\section*{Smearing of a membrane zone boundary by wafer bending}

\subsection*{Result}

A polishing membrane presses on the back of a wafer with pressure $p_1$ for $x<0$ and $p_2=p_1+\Delta$ for $x>0$, with $\Delta>0$. The wafer is an unbounded plate with bending stiffness $D$ per unit width, bent along $x$ alone. The pad is a Winkler foundation: its compression $w$, positive towards the pad, gives the contact pressure $p=kw$. The unloaded wafer and pad are flat, contact is kept everywhere, and no in-plane tension acts. Then
\begin{equation}
p(x)=
\begin{cases}
p_2-\dfrac{\Delta}{2}\,e^{-bx}\cos bx, & x\ge 0,\\[2mm]
p_1+\dfrac{\Delta}{2}\,e^{bx}\cos bx, & x<0,
\end{cases}
\qquad
b=\left(\frac{k}{4D}\right)^{1/4}.
\label{eq:profile}
\end{equation}
Going outward from the boundary, the pressure first attains the zone values at $x=\pm\pi/(2b)$, so the step is smeared over a width $\pi/b$.

For two points placed symmetrically about the boundary,
\begin{equation}
p(x)-p(-x)=\Delta\,F(bx),\qquad F(s)=1-e^{-s}\cos s .
\label{eq:pair}
\end{equation}
Pressure readings therefore fix $b$, that is, the ratio $k/D$. One difference of compression, $v=w(X)-w(-X)$, separates the two parameters:
\begin{equation}
k=\frac{\Delta\,F(bX)}{v},\qquad D=\frac{k}{4b^4}.
\label{eq:invert}
\end{equation}

\subsection*{Problem}

A sapphire wafer of thickness $h=$ 0.65 mm is loaded statically across a zone step $\Delta=$ 5 kPa. The following readings $d_i$ of $p(x_i)-p(-x_i)$ are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{lcccc}
$x_i$ (mm) & 4 & 8 & 12 & 16\\
$d_i$ (kPa) & 1.90 & 3.37 & 4.44 & 4.98
\end{tabular}
\end{center}

Each $d_i$ has standard error $\sigma=$ 0.03 kPa. A further made-up reading at $X=$ 24 mm is $v=$ 1320 nm, with standard error $\sigma_v=$ 20 nm. All errors are independent with zero mean; $\Delta$, $h$ and the positions are taken as free of error. Find $b$, $k$ and $D$ with their standard errors.

\subsection*{Proof of the pressure profile}

Vertical force balance on the plate, with backside pressure $q(x)$, reads
\begin{equation}
D\,w''''+k\,w=q(x).
\label{eq:plate}
\end{equation}
The homogeneous solutions are combinations of $e^{\pm bx}\cos bx$ and $e^{\pm bx}\sin bx$ with $4b^4=k/D$. No nonzero combination is bounded on the whole line, so the bounded solution of \eqref{eq:plate} is unique.

Write $p=(p_1+p_2)/2+(\Delta/2)f(s)$ with $s=bx$. The load that drives $f$ is odd in $x$, hence by uniqueness $f$ is odd. For $s>0$, boundedness leaves
\begin{equation}
f(s)=1+e^{-s}(A\cos s+B\sin s).
\end{equation}
Without line forces or line couples at the boundary, $w$ and its first three derivatives are continuous there. An odd function then has $f(0)=0$ and $f''(0)=0$. The first condition gives $A=-1$. Since
\begin{equation}
(e^{-s}\cos s)''=2e^{-s}\sin s,\qquad (e^{-s}\sin s)''=-2e^{-s}\cos s,
\end{equation}
the second gives $-2B=0$. The first and third derivatives of an odd function are even, so they match across $s=0$. Thus $f=F$ for $s>0$, which proves \eqref{eq:profile} and \eqref{eq:pair}. Inserting $p=kw$ into \eqref{eq:pair} at $x=X$ gives \eqref{eq:invert}.

\subsection*{Inference of the parameters}

Let
\begin{equation}
G(s)=sF'(s)=s\,e^{-s}(\cos s+\sin s),
\end{equation}
so that $\partial F(bx)/\partial\ln b=G(bx)$. Minimising $\sum_i[d_i-\Delta F(bx_i)]^2$ requires
\begin{equation}
\sum_i\bigl[d_i-\Delta F(bx_i)\bigr]\,G(bx_i)=0 .
\label{eq:normal}
\end{equation}
The minimum is sought for $b$ between 50 and 140 m$^{-1}$. It lies at $b=$ 98.3 m$^{-1}$, where the root-mean-square residual is 0.022 kPa, below $\sigma$. The smearing width is $\pi/b=$ 32.0 mm.

The readings $d_i$ are compared with the fitted pressure difference $\Delta F(bx)$ in the figure, drawn for $\Delta=$ 5 kPa and $b=$ 98.3 m$^{-1}$. The curve passes close to all four readings, first reaches $\Delta$ at $x=\pi/(2b)=$ 16.0 mm and then slightly overshoots it.

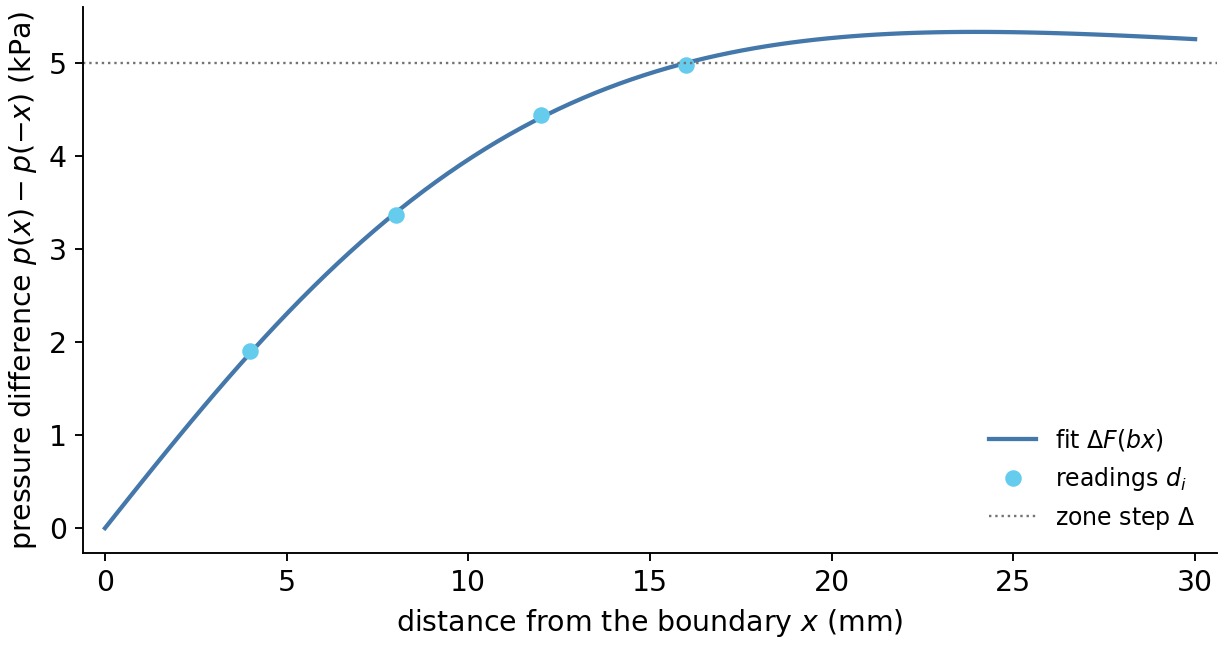

Equation \eqref{eq:invert} then yields
\begin{equation}
k=\text{4.04 GPa/m},\qquad D=\text{10.8 N\,m}.
\end{equation}
If the wafer is homogeneous through its thickness, $D=\int_{-h/2}^{h/2}Mz^2\,dz=Mh^3/12$. Here $M$ is the ratio of stress to strain along $x$ when the strain along $y$ is zero. The made-up data thus imply $M=12D/h^3=$ 473 GPa.

\subsection*{Propagation of errors}

Put $d_i=\Delta F(bx_i)+\varepsilon_i$, where $b$ is the true value, and let the fit return $b+\delta b$. To first order in the errors, \eqref{eq:normal} becomes
\begin{equation}
\sum_i\left[\varepsilon_i-\Delta\,G_i\frac{\delta b}{b}\right]G_i=0,
\qquad
\frac{\delta b}{b}=\frac{\sum_iG_i\varepsilon_i}{\Delta\sum_iG_i^2},
\end{equation}
with $G_i=G(bx_i)$. Independence of the $\varepsilon_i$ gives
\begin{equation}
\frac{\sigma_b}{b}=\frac{\sigma}{\Delta\sqrt{\sum_iG_i^2}} .
\end{equation}
With $G_i$ evaluated at the fitted $b$, this is 0.71 percent.

Taking logarithmic differentials of \eqref{eq:invert}, with $a=G(bX)/F(bX)$,
\begin{equation}
\frac{\delta k}{k}=-\frac{\delta v}{v}+a\frac{\delta b}{b},
\qquad
\frac{\delta D}{D}=-\frac{\delta v}{v}-(4-a)\frac{\delta b}{b}.
\end{equation}
The errors of $v$ and $b$ are independent, hence
\begin{equation}
\left(\frac{\sigma_k}{k}\right)^2=\left(\frac{\sigma_v}{v}\right)^2+a^2\left(\frac{\sigma_b}{b}\right)^2,
\qquad
\left(\frac{\sigma_D}{D}\right)^2=\left(\frac{\sigma_v}{v}\right)^2+(4-a)^2\left(\frac{\sigma_b}{b}\right)^2 .
\end{equation}

\begin{center}
\begin{tabular}{lcc}
parameter & value & standard error\\
$b$ (m$^{-1}$) & 98.3 & 0.70\\
$k$ (GPa/m) & 4.04 & 0.061\\
$D$ (N\,m) & 10.8 & 0.35\\
$M$ (GPa) & 473 & 15
\end{tabular}
\end{center}

In $\sigma_D$ the contribution of $b$ exceeds that of $v$: the pressure readings limit the stiffness, because their error enters multiplied by $4-a=$ 4.00.